# Smoothing of a gap-induced temperature ripple: a wrong length and its repair

**The attempt in comment 3 is wrong.** It leaves the gas gap out of the coefficient that damps a temperature disturbance. It therefore overestimates the smoothing length and predicts a wafer more uniform than its heat balance allows.

**1. Beside the heat balance: the premises.** A laterally unbounded wafer of thickness $t$ and constant conductivity $k_w$ lies at height $d$ above a susceptor of uniform temperature $T_s$. The state is steady, and the wafer temperature $T$ is taken as uniform through the thickness.

Heat crosses the gas gap vertically, with conductance $k_g/(d+\ell)$ per unit area. The gas conductivity $k_g$ and the summed temperature-jump length $\ell$ of the two walls are constants. The wafer is opaque and grey, with constant effective emissivities $\varepsilon_b$ towards the susceptor and $\varepsilon_t$ towards an enclosure at $T_c$. The top gas, also at $T_c$, removes heat with a constant coefficient $h_t$. With $\sigma$ the Stefan–Boltzmann constant, the net flux into the wafer is

$$\Phi(T,d)=\frac{k_g(T_s-T)}{d+\ell}+\varepsilon_b\sigma(T_s^4-T^4)-\varepsilon_t\sigma(T^4-T_c^4)-h_t(T-T_c),$$

and energy conservation requires

$$k_wt\,\nabla^2T+\Phi(T,d)=0. \tag{1}$$

A uniform gap $d_0$ gives the temperature $T_0$ defined by $\Phi(T_0,d_0)=0$. Write $h_g=k_g/(d_0+\ell)$ and $\Delta T=T_s-T_0$. For a gap $d=d_0+\delta\cos qx$ we seek $\theta=T-T_0=A\cos qx$ to first order in $\delta/(d_0+\ell)$. Negative $A$ means that the wafer is colder where the gap is wider.

**2. Beside the example: what is assumed.** The model represents a silicon wafer at $T_0$ = 900 K in N₂, above lift-pin holes of diameter $D$ = 10 mm. The holes are first represented by a ripple of half-period $D$, so $q=\pi/D$.

The compiled conductivity of silicon, 130 W/(m K) (Ioffe Institute), comes without a temperature, so the model wafer is given an assumed $k_w$ = 40 W/(m K). The following are assumed too, and all results belong to the model:

- Wafer: $t$ = 0.8 mm, $\varepsilon_b$ = 0.5, $\varepsilon_t$ = 0.6.
- Gap: $d_0$ = 0.1 mm, $\ell$ = 0.02 mm, $\delta$ = 0.01 mm, $k_g$ = 0.06 W/(m K).
- Top side: $h_t$ = 20 W/(m² K), $T_c$ = 300 K.

These give $h_g$ = 500 W/(m² K), and the uniform balance gives $\Delta T$ = 57.6 K.

**3. The wrong attempt.** First ignore lateral conduction and solve $\Phi(T,d)=0$ at neighbouring gap heights. The slope of the solution gives the local heat-balance amplitude, $A_{\rm loc}=\delta\,\mathrm dT/\mathrm dd$ = −3.42 K.

Next argue, wrongly, that the gas gap is the source of the ripple and that the damping is left to radiation and the top gas. Differentiating the two radiative terms gives

$$h_r=4\sigma(\varepsilon_b+\varepsilon_t)T_0^3,$$

which is 182 W/(m² K). With a tilde marking the attempt's quantities, set $\tilde h=h_r+h_t$ and let the wafer relax towards its local value:

$$k_wt\,\nabla^2\tilde\theta=\tilde h\,(\tilde\theta-A_{\rm loc}\cos qx). \tag{2, wrong}$$

A cosine solves this equation with

$$\tilde A=\frac{A_{\rm loc}}{1+(q\tilde L)^2},\qquad \tilde L=\sqrt{\frac{k_wt}{\tilde h}}.$$

The wrong answer is $\tilde L$ = 12.6 mm and $\tilde A$ = −0.205 K.

**4. The symptom: heat goes missing.** At $q\to0$ the attempt returns $A_{\rm loc}$ by construction, so that limit cannot expose it. Try the opposite limit of Eq. (1). At fixed wafer temperature the gap ripple changes the incoming flux by $S\cos qx$, where

$$S=\delta\,\frac{\partial\Phi}{\partial d}=-h_g\,\Delta T\,\frac{\delta}{d_0+\ell}.$$

As $q$ grows, the temperature amplitude tends to zero, and so does each change of surface flux caused by $\theta$. Lateral conduction must then carry the whole of $S$:

$$k_wt\,q^2A\to S.$$

The attempt gives $k_wt\,q^2\tilde A\to\tilde hA_{\rm loc}$ instead. This is −0.690 kW/m², whereas $S$ = −2.40 kW/m². In this limit 71.2 % of the flux ripple is unaccounted for.

**5. The faulty line.** It is Eq. (2), through its coefficient $\tilde h$. The gap flux is a product of a conductance and a temperature difference, and both factors vary. Its first-order change is

$$S\cos qx-h_g\theta.$$

The first term drives the ripple. The second opposes it: a cold patch lies further below $T_s$ and draws more heat through the gap. The damping depends on the derivative of a flux with respect to $T$, whichever way the mean flux runs, so the gap damps even though it heats the wafer.

The local solution contained this feedback implicitly, because it solved the full $\Phi=0$. Equation (2) dropped it.

**6. The mended derivation.** Differentiate all four terms of $\Phi$ at $(T_0,d_0)$:

$$h_{\rm tot}=-\frac{\partial\Phi}{\partial T}=h_g+h_r+h_t.$$

Equation (1) becomes, to first order,

$$k_wt\,\nabla^2\theta-h_{\rm tot}\theta+S\cos qx=0. \tag{3}$$

Without the conduction term it gives $A_{\rm loc}=S/h_{\rm tot}$. With that term, inserting $\theta=A\cos qx$ gives $(h_{\rm tot}+k_wt\,q^2)A=S$, hence

$$\boxed{A=\frac{A_{\rm loc}}{1+(qL)^2},\qquad L=\sqrt{\frac{k_wt}{h_g+h_r+h_t}}}$$

The same $h_{\rm tot}$ fixes both the local amplitude and the length. The ripple is halved at $qL=1$, and $k_wt\,q^2A\to S$ at large $q$, as required. The fraction missing in comment 4 is now identified as $1-\tilde h/h_{\rm tot}=h_g/h_{\rm tot}$, the share of the omitted conductance.

**7. From a ripple to one round hole.** Assume that a pin head at $T_s$ fills the hole up to a depth $\delta$ below the susceptor surface. The source in Eq. (3) is then $S$ for $r<a=D/2$ and zero outside. With $u=a/L$, the solution that is finite on the axis and decays far away is

$$\frac{\theta}{A_{\rm loc}}=\begin{cases}1-uK_1(u)\,I_0(r/L),&r<a,\\ uI_1(u)\,K_0(r/L),&r>a,\end{cases}$$

where $I_n$ and $K_n$ are modified Bessel functions. The slopes match at $r=a$ because $I_0'=I_1$ and $K_0'=-K_1$. The values match by the Wronskian relation $I_0K_1+I_1K_0=1/u$. At the centre,

$$\theta(0)=A_{\rm loc}\,[1-uK_1(u)].$$

The wrong attempt leads to the same expression with $a/\tilde L$ in place of $u$.

**8. The size of the error.**

| Quantity | Wrong | Mended |
|---|---|---|
| Damping coefficient, W/(m² K) | 202 | 702 |
| Smoothing length, mm | 12.6 | 6.75 |
| Divisor of the local amplitude | 16.6 | 5.50 |
| Ripple amplitude, K | −0.205 | −0.622 |
| Change above the hole centre, K | −0.427 | −0.969 |

The length is too large by the factor $\tilde L/L=\sqrt{h_{\rm tot}/\tilde h}$ = 1.86. The ripple is underestimated by a factor of 3.03, and the cold spot above the hole by a factor of 2.27.

For a general wavenumber, put $z=(qL)^2$ and $m=h_{\rm tot}/\tilde h>1$. Then

$$\frac{\tilde A}{A}=\frac{1+z}{1+mz}.$$

Its derivative with respect to $z$ is $(1-m)/(1+mz)^2<0$. The ratio thus falls from 1 at long wavelengths towards $1/m$ = 0.288 at short ones, and in the example it is 0.330.

Putting the compiled conductivity in place of the assumed one changes $L$ to 12.2 mm and $\tilde A/A$ to 0.301. Neither $\tilde L/L$ nor the limit $1/m$ contains $k_w$, so both stay as they are.

**9. If the gap is dropped from the local value as well.** Using $\tilde h$ in both places gives the amplitude $S/(\tilde h+k_wt\,q^2)$. This version passes the short-wave test but fails the long-wave one, where it tends to $mA_{\rm loc}$. It has the same overlong $\tilde L$, yet it overestimates the ripple, by a factor of 1.15 in the example. A formula of this form must therefore be checked at both ends: $A\to A_{\rm loc}$ as $q\to0$, and $k_wt\,q^2A\to S$ as $q\to\infty$. Together these two limits force $L^2=k_wt\,A_{\rm loc}/S=k_wt/h_{\rm tot}$.

Compared with the mended amplitude, each wrong version is right at one end only, as the plot of their magnitudes against $qL$ shows for the wafer and gap of comment 2, with $L$ = 6.75 mm for all three curves. The attempt of Eq. (2) joins the mended curve at long wavelengths but is too small by the factor $m$ = 3.48 at short ones, while the version with $\tilde h$ in both places joins it at short wavelengths and is too large by the same factor at long ones. The example, at $qL$ = 2.12, lies towards the short-wave side, which is why the second error looks mild there.

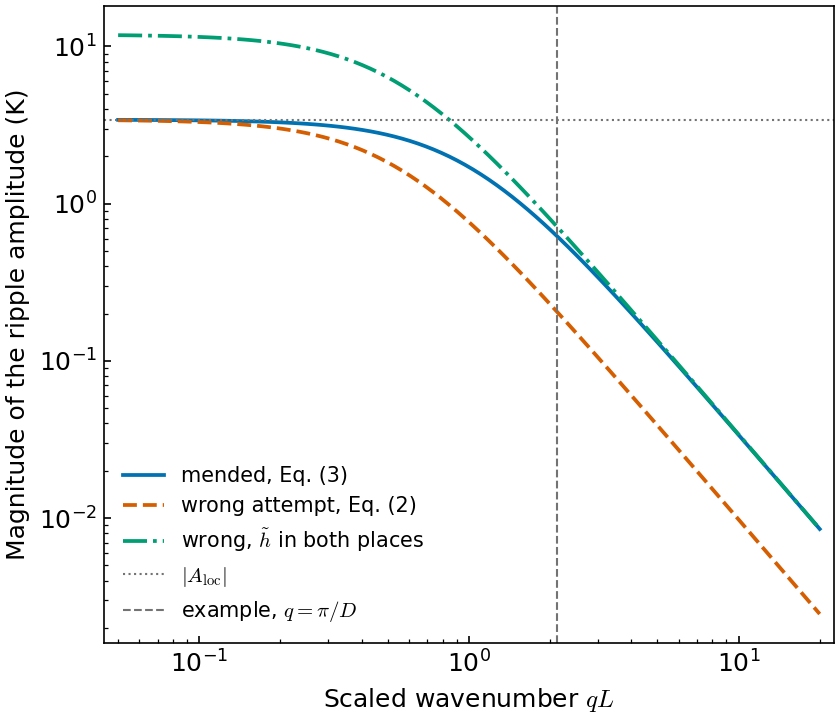

